# Over what temperatures can I trust a one-barrier life fit?

**Question.** I fitted breakdown lives of a porous SiCOH dielectric, measured from 125 to 225 °C at 4 MV/cm, with a single Arrhenius line. I suspect two damage processes are at work. Can I still use the line if 10 % accuracy in life is enough? And can I use it to approve a requirement of 600 h at 80 °C?

**Reply.** Yes to the first, from about 123 to 230 °C in the example below. No to the second.

The example is a model with two channels whose damage rates add. Their barriers, 0.60 and 1.00 eV, are chosen values, not identified reactions. The dashed line is a one-barrier fit to the model lives at your kind of test temperatures.

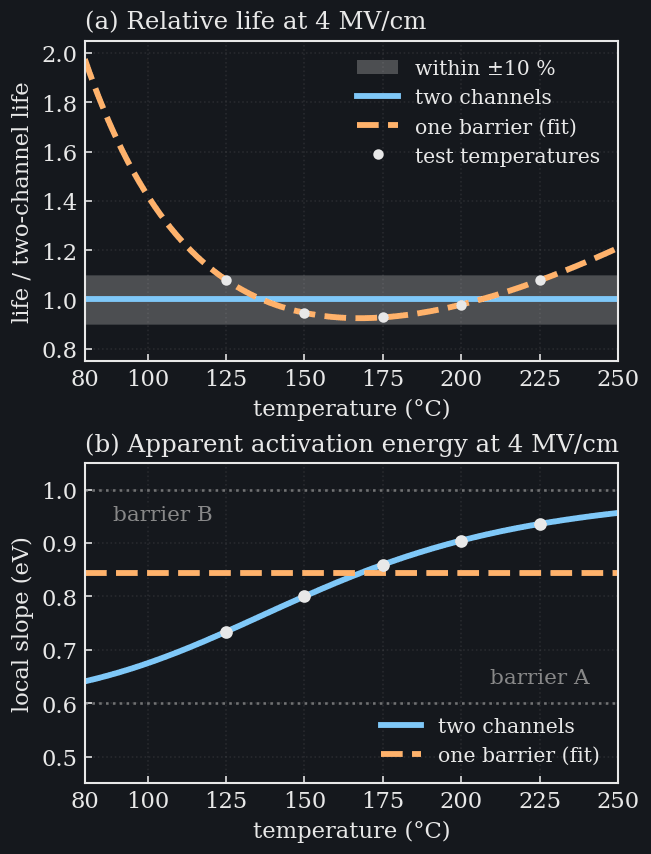

**Getting the range**

In panel (a), follow the orange curve and note where it enters and leaves the grey band. Both places lie just outside the end points of the test. To pin them down, use panel (b). If $\rho$ is the fitted life divided by the two-channel life, then

$$\frac{d\ln\rho}{dT}=\frac{E_{\rm app}-E_{\rm fit}}{k_BT^2},$$

where $E_{\rm app}$ is the blue curve, $E_{\rm fit}$ the dashed line, $k_B$ Boltzmann's constant and $T$ the absolute temperature. The vertical gap in (b) therefore sets the steepness in (a). Where the gap closes, the orange curve above must be flat; go straight up from the crossing to check.

Now take the gaps at the outermost white points:

- **125 °C:** the gap is about 0.11 eV, and $k_BT^2\approx13.7$ eV K. The error changes by about 0.8 % per kelvin.
- **225 °C:** the gap is about 0.09 eV, and $k_BT^2\approx21.4$ eV K. The error changes by about 0.4 % per kelvin.

Both points sit near $\rho=1.08$, so about 2 % of your tolerance is left at each end. That buys 2 to 3 K on the cold side and about 5 K on the hot side, which gives the range above. A kelvin of extrapolation costs about twice as much when you go colder, and colder is usually where the prediction is needed.

**If you need 5 % instead**

Picture the band at half its height, from 0.95 to 1.05. The usable range doesn't just shrink; it splits in two. The piece that drops out is the middle of the test window, where the line predicts too short a life. You can read the limits of the two pieces from the orange curve. A least-squares line balances its errors over the whole window, so the centre of the data need not be its most accurate part.

**The decision at 80 °C**

The fitted line predicts 925 h, which seems to clear 600 h comfortably. Read the orange curve at the left edge of (a) and divide 925 h by that value. The result is the two-channel life, and it misses the requirement.

Panel (b) shows why. At the left edge the blue curve has come down close to barrier A, so life grows more slowly on cooling than the fitted slope assumes. The direction of this error is not special to these numbers: for parallel channels with different, temperature-independent barriers and prefactors, a line fitted to exact hot data always predicts too long a life at colder temperatures. The size of the error does depend on the barriers and on where the two rates are equal.

**What I would do with your data**

Use the line for interpolation, and add a stress temperature well below 125 °C before deciding about 80 °C. Also keep a separate allowance for sampling scatter, because the grey band covers only the error of the formula. With 20 devices per temperature and a Weibull shape of 1.5, each estimated characteristic life scatters by about 15 %, so a 10 % formula can still come with a less certain life.